OVERLAP OF THE HUBBARD BANDS OF HYDROGENIC DONORS: SOLUTION KEY

QUESTION [40 marks]

Donors in a doped semiconductor form a simple cubic array of spacing R, with one electron per donor. Each donor binds its electron in a hydrogenic 1s orbital of effective Bohr radius a*. Find the density n_c at which the upper and lower Hubbard bands begin to overlap. Give two independent derivations, and state what each one assumes.

RESULT TO BE SHOWN

The bands touch when 12|t| = U, where U is the on-site repulsion and |t| the transfer integral between nearest neighbours. This gives R_c = 4.69 a* and n_c^(1/3) a* = 0.213.

1. MODEL AND CONVENTIONS [6 marks]

The host has a static dielectric constant κ and a single isotropic conduction-band minimum of effective mass m*. The symbol e² stands for q²/(4πε₀), with q the elementary charge. The units of length and energy are

a* = κħ²/(m*e²),  E* = e²/(κa*).

E* is twice the binding energy of one donor. From here on, lengths are in units of a* and energies in units of E*, unless a unit is written. The spacing is x = R/a*.

One isolated donor has the Hamiltonian h = −½∇² − 1/r. Its ground orbital is φ(r) = e^(−r)/√π, with energy −½.

Two integrals enter the lattice model. The first is the repulsion of two electrons in the same orbital:

U = ∬ φ²(r₁) φ²(r₂) / |r₁ − r₂| d³r₁ d³r₂.

The second is the transfer integral, defined as the matrix element of one ion's attraction between neighbouring orbitals:

t = −∫ φ(r) (1/r) φ(r − x) d³r,

where the vector x joins the two donors. The integrand without its minus sign is positive, so t = −|t|.

The orbitals on different donors are treated as orthonormal, and electrons hop between nearest neighbours. With E₀ the site energy, the lattice Hamiltonian is

H = E₀ Σ n_iσ − |t| Σ_<ij>σ (c†_iσ c_jσ + c†_jσ c_iσ) + U Σ n_i↑ n_i↓.

Here <ij> counts each nearest-neighbour pair once. Each site has z = 6 neighbours. The array has N = L³ sites, with L even and at least 4, and periodic boundaries.

The reference state |F> has one spin-up electron on every site. Pauli exclusion blocks every hop, so |F> is an eigenstate with energy E(N) = N E₀.

The lower Hubbard band is the set of energies E(N) − E(N−1) for removing an electron from |F>. The upper Hubbard band is the set of energies E(N+1) − E(N) for adding a spin-down electron to |F>.

Extra electron. Write the state as Σ b_i c†_i↓ |F>. The spin-up electrons cannot move, and the added electron meets one of them on every site. Its energy is therefore

E(N+1) − E(N) = E₀ + U − |t| Σ_<ij> (b_i* b_j + b_j* b_i),  Σ|b_i|² = 1.

Missing electron. Write the state as Σ a_i c_i↑ |F>. For neighbours m and j, anticommutation gives

c†_m c_j c_m |F> = −c†_m c_m c_j |F> = −c_j |F>,

because site m is filled in c_j|F>. The minus sign turns the hopping amplitude −|t| into +|t|, so

E(N−1) − E(N) = −E₀ + |t| Σ_<ij> (a_i* a_j + a_j* a_i),  Σ|a_i|² = 1.

These expressions are expectation values. Their stationary values are the eigenvalues, and their minima are the lowest energies in the two sectors.

The gap is the bottom of the upper band minus the top of the lower band:

Δ = min E(N+1) + min E(N−1) − 2E(N).

A positive Δ means separated bands, and a negative Δ means bands that overlap by −Δ. The task is to find where Δ = 0.

2. FIRST DERIVATION: REAL-SPACE INTEGRALS AND BLOCH BANDS [14 marks]

2(a) Repulsion U from electrostatics [4 marks]

The density φ² = e^(−2r)/π is spherical. The charge inside radius r acts as if it were at the centre, and each outer shell contributes a constant potential. The potential of the cloud is therefore

Φ(r) = (1/r) ∫₀^r 4s² e^(−2s) ds + ∫_r^∞ 4s e^(−2s) ds.

Integration by parts gives the two pieces:

∫₀^r 4s² e^(−2s) ds = 1 − (1 + 2r + 2r²) e^(−2r),
∫_r^∞ 4s e^(−2s) ds = (1 + 2r) e^(−2r).

Their combination is

Φ(r) = 1/r − (1 + 1/r) e^(−2r).

The second electron has the same density, and its energy in this potential is

U = ∫₀^∞ 4r² e^(−2r) Φ(r) dr
 = ∫₀^∞ 4r e^(−2r) dr − ∫₀^∞ 4(r² + r) e^(−4r) dr
 = 1 − (1/8 + 1/4)
 = 5/8.

With units restored, U = (5/8) e²/(κa*).

2(b) Transfer integral in spheroidal coordinates [4 marks]

Let r_A and r_B be the distances from the two donors. Define

ξ = (r_A + r_B)/x,  η = (r_A − r_B)/x,

with 1 ≤ ξ < ∞ and −1 ≤ η ≤ 1. The third coordinate is the angle χ about the axis. The volume element and the attraction are

d³r = (x³/8)(ξ² − η²) dξ dη dχ,  1/r_A = 2/[x(ξ + η)].

The product of the orbitals is e^(−xξ)/π. The factor ξ + η cancels, and the angle gives 2π:

|t| = (x²/2) ∫₁^∞ dξ e^(−xξ) ∫₋₁^1 (ξ − η) dη
 = x² ∫₁^∞ ξ e^(−xξ) dξ
 = x² e^(−x) (1/x + 1/x²)
 = (1 + x) e^(−x).

With units restored, |t| = (e²/(κa*)) (1 + R/a*) e^(−R/a*).

2(c) Band edges from Bloch waves [3 marks]

Translation symmetry makes plane waves the eigenvectors of the hopping matrix. For an added electron with b_i = e^(ik·R_i)/√N, the six neighbours give

E(N+1) − E(N) = E₀ + U − 2|t| (cos k_xR + cos k_yR + cos k_zR).

The sum of cosines runs from −3 to 3. Both limits are allowed wave vectors because L is even. The upper Hubbard band therefore extends from E₀ + U − 6|t| to E₀ + U + 6|t|.

The same plane waves for the missing electron give

E(N) − E(N−1) = E₀ − 2|t| (cos k_xR + cos k_yR + cos k_zR).

The lower Hubbard band extends from E₀ − 6|t| to E₀ + 6|t|. Each band has width 2z|t| = 12|t|, and the centres are U apart. The gap is

Δ = (E₀ + U − 6|t|) − (E₀ + 6|t|) = U − 12|t|.

2(d) Critical spacing by iteration [3 marks]

Setting Δ = 0 and inserting the two integrals gives

12 (1 + x) e^(−x) = 5/8,  or  (1 + x) e^(−x) = 5/96.

The derivative of the left side of the second form is −x e^(−x). The function thus falls steadily from 1 at x = 0 to 0 at large x, and there is one positive root. Taking logarithms gives a form suited to iteration:

x = ln(96/5) + ln(1 + x).

The right side has slope 1/(1 + x), which is below 1 for positive x. It maps every x ≥ 0 to a value of at least ln(96/5), and from there on its slope is at most 1/[1 + ln(96/5)]. The iteration therefore converges. Starting from x = 4, the successive values are

4.564, 4.671, 4.690, 4.694.

The limit is x_c = 4.694.

A simple cubic cell of volume R³ holds one donor, so n = 1/R³. Hence

n_c^(1/3) a* = 1/x_c = 0.2130.

Since |t| falls as x grows, Δ is positive for n < n_c and negative for n > n_c. The overlap sets in as the density rises through n_c.

The spacing x is varied in the figure, which shows the edges of both Hubbard bands, measured from E₀ in units of E*, with U fixed at 5/8. The bottom of the upper band meets the top of the lower band at x_c = 4.69. To the left of this crossing the bands overlap, and to the right the gap opens towards U as both bands narrow.

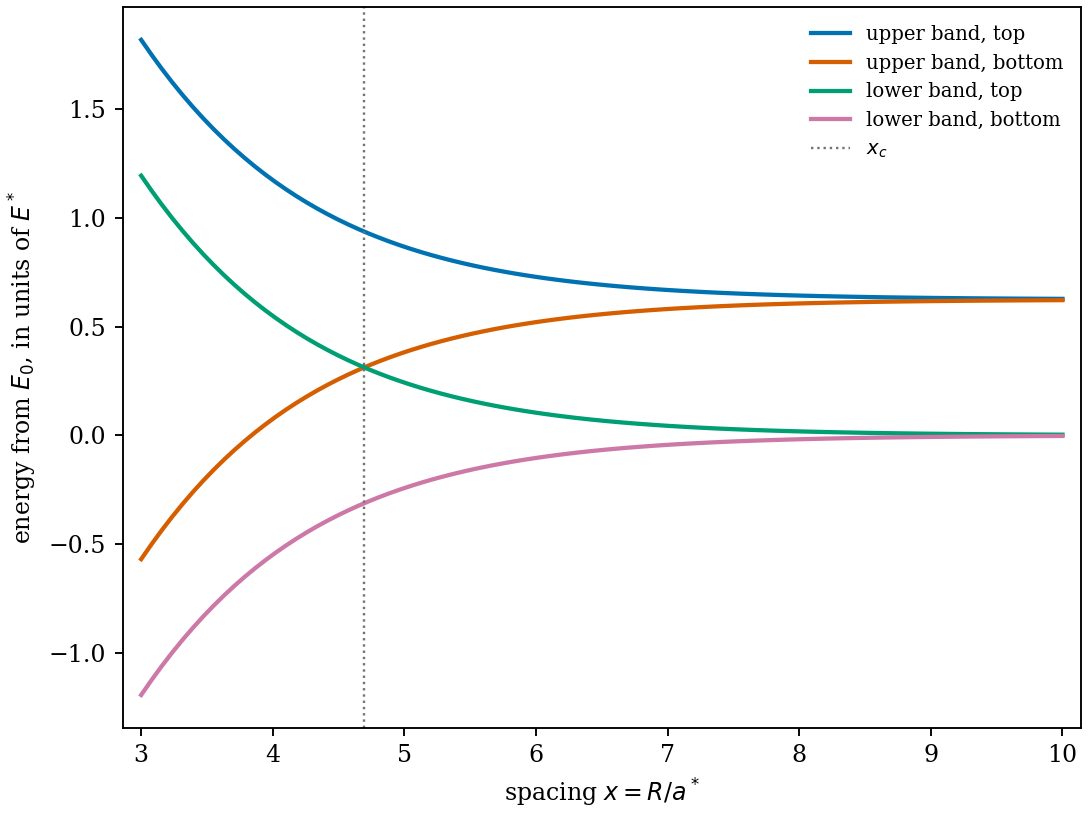

3. SECOND DERIVATION: MOMENTUM SPACE AND A SUM OF SQUARES [14 marks]

3(a) Repulsion U from the form factor [4 marks]

The Fourier convention is f(k) = ∫ f(r) e^(−ik·r) d³r, with a factor 1/(2π)³ in the inverse. For b > 0, the angular integration gives

∫ e^(−br) e^(−ik·r) d³r = (4π/k) ∫₀^∞ r e^(−br) sin(kr) dr = 8πb/(b² + k²)².

With b = 2 and the prefactor 1/π, the transform of the density φ² is

ρ(q) = 16/(4 + q²)².

It equals 1 at q = 0, as normalisation requires. The transform of 1/r is 4π/q². The convolution theorem turns the double integral for U into a single one:

U = ∫ d³q/(2π)³ (4π/q²) ρ(q)² = (2/π) ∫₀^∞ ρ(q)² dq.

Substitute q = 2 tan θ. Then 4 + q² = 4/cos²θ and dq = 2 dθ/cos²θ, so ρ = cos⁴θ and

U = (4/π) ∫₀^(π/2) cos⁶θ dθ = (4/π)(5π/32) = 5/8.

3(b) Transfer integral from the wave equation [4 marks]

With b = 1 and the prefactor 1/√π, the orbital has the transform φ(k) = 8√π/(1 + k²)². The donor's own wave equation removes the Coulomb potential from the integral:

(1/r) φ = ½(1 − ∇²) φ,  with transform ½(1 + k²) φ(k).

A displacement by x supplies a phase factor. Parseval's theorem then gives

|t| = ∫ d³k/(2π)³ e^(ik·x) ½(1 + k²) φ(k)²
 = ∫ d³k/(2π)³ e^(ik·x) 32π/(1 + k²)³.

The average of e^(ik·x) over directions is sin(kx)/(kx). This leaves

|t| = (16/(πx)) ∫₀^∞ k sin(kx)/(1 + k²)³ dk.

Since k/(1 + k²)³ = −¼ d/dk [1/(1 + k²)²], integration by parts gives

|t| = (4/π) ∫₀^∞ cos(kx)/(1 + k²)² dk.

The remaining integral follows from a standard one with a parameter β > 0:

∫₀^∞ cos(kx)/(β² + k²) dk = π e^(−βx)/(2β).

Applying −(1/(2β)) d/dβ to both sides and setting β = 1 gives

∫₀^∞ cos(kx)/(1 + k²)² dk = (π/4)(1 + x) e^(−x).

Therefore |t| = (1 + x) e^(−x).

3(c) Gap from a sum of squares [3 marks]

This step finds the two minimum energies without plane waves. Each site belongs to z nearest-neighbour pairs. For normalised amplitudes b_i, expanding the square gives

Σ_<ij> |b_i − b_j|² = z − Σ_<ij> (b_i* b_j + b_j* b_i).

The energy of the extra electron becomes

E(N+1) − E(N) = E₀ + U − z|t| + |t| Σ_<ij> |b_i − b_j|².

The last term cannot be negative. It vanishes when all b_i are equal, so the minimum is E₀ + U − z|t|.

For the missing electron, the square with a plus sign is the useful one:

Σ_<ij> |a_i + a_j|² = z + Σ_<ij> (a_i* a_j + a_j* a_i),

E(N−1) − E(N) = −E₀ − z|t| + |t| Σ_<ij> |a_i + a_j|².

The last term vanishes when the amplitude changes sign between neighbours. Such a pattern fits the array because the simple cubic lattice splits into two sublattices and L is even. The minimum is −E₀ − z|t|.

The sum of the two minima is the gap:

Δ = U − 2z|t| = U − 12|t|.

In this view, making one doubly occupied site and one empty site costs U, and each of the two carriers recovers at most z|t| by spreading over the lattice. The bands touch when the recovered energy pays the whole cost.

3(d) Critical spacing by Newton's method [3 marks]

The condition Δ = 0 is equivalent to f(x) = 0 with

f(x) = x − ln(1 + x) − ln(96/5).

For x > 0 the slope f′ = x/(1 + x) is positive, and f″ = 1/(1 + x)² is positive too. The function is increasing and convex, so Newton's method started above the root descends towards it. The step x → x − f/f′ simplifies to

x → [(1 + x)/x] [ln(96/5) + ln(1 + x)] − 1.

At x = 5, f is positive, so this start lies above the root. Two steps give 4.6960 and 4.6944. Hence R_c = 4.69 a* and n_c^(1/3) a* = 0.213, as in the first derivation.

4. NUMBERS FOR A MODEL SEMICONDUCTOR [2 marks]

Take an assumed dielectric constant κ = 12 and an assumed effective mass m* = 0.3 m_e, where m_e is the free-electron mass. The definitions in section 1 give a* = 2.12 nm and E* = 56.7 meV. The repulsion is U = 35.4 meV. The bands of this model touch at

R_c = 9.94 nm,  n_c = 1.02 × 10¹⁸ cm⁻³.

Two densities, one on each side of n_c, check the sign of Δ:

n = 3 × 10¹⁷ cm⁻³: x = 7.06, and the bands are separated by 30.7 meV.
n = 3 × 10¹⁸ cm⁻³: x = 3.28, and the bands overlap by 74.5 meV.

The choice κ = 1 and m* = m_e turns the same model into an expanded simple cubic lattice of H atoms with fixed nuclei. Its critical spacing is 0.248 nm.

5. WHAT EACH ROUTE ASSUMES [4 marks]

Shared premises. Both routes use the model of section 1: equal spacings, identical donors, one 1s orbital per donor, one electron per donor, nearest-neighbour hopping and on-site repulsion. Both measure the bands from the spin-aligned state |F>. The width 12|t| of each band is derived for that state, and so is the value of n_c.

Both routes also treat neighbouring orbitals as orthonormal. The overlap integral of the 1s functions follows from the coordinates of section 2(b):

S = (x³/4) ∫₁^∞ (2ξ² − 2/3) e^(−xξ) dξ = (1 + x + x²/3) e^(−x).

At x_c it equals 0.119, and the model replaces this value by zero.

First route. The electrostatic step uses the spherical shape of the charge cloud. The spheroidal integral uses the explicit form of φ and does not call on the wave equation. The band edges rest on Bloch's theorem, hence on translation symmetry.

Second route. The transfer integral uses the fact that φ is an eigenfunction of the donor Hamiltonian whose attraction appears in t. The sum of squares does not need translation symmetry. It needs the same |t| on every bond, the same number z of neighbours at every site, and a division into two sublattices with bonds running between them. The relation Δ = U − 2z|t| therefore holds for every finite network with these three properties.

Sensitivity to the shared premises. Suppose the ratio |t|/U is multiplied by a constant λ. The condition becomes x = ln(96λ/5) + ln(1 + x), and differentiation gives

dx/d(ln λ) = (1 + x)/x.

Since n_c is proportional to 1/x³,

d(ln n_c)/d(ln λ) = −3(1 + x)/x² = −0.775 at λ = 1.

A larger transfer integral at given U thus lowers the critical density. Doubling |t| at every spacing moves the critical value of n^(1/3) a* from 0.213 to 0.181.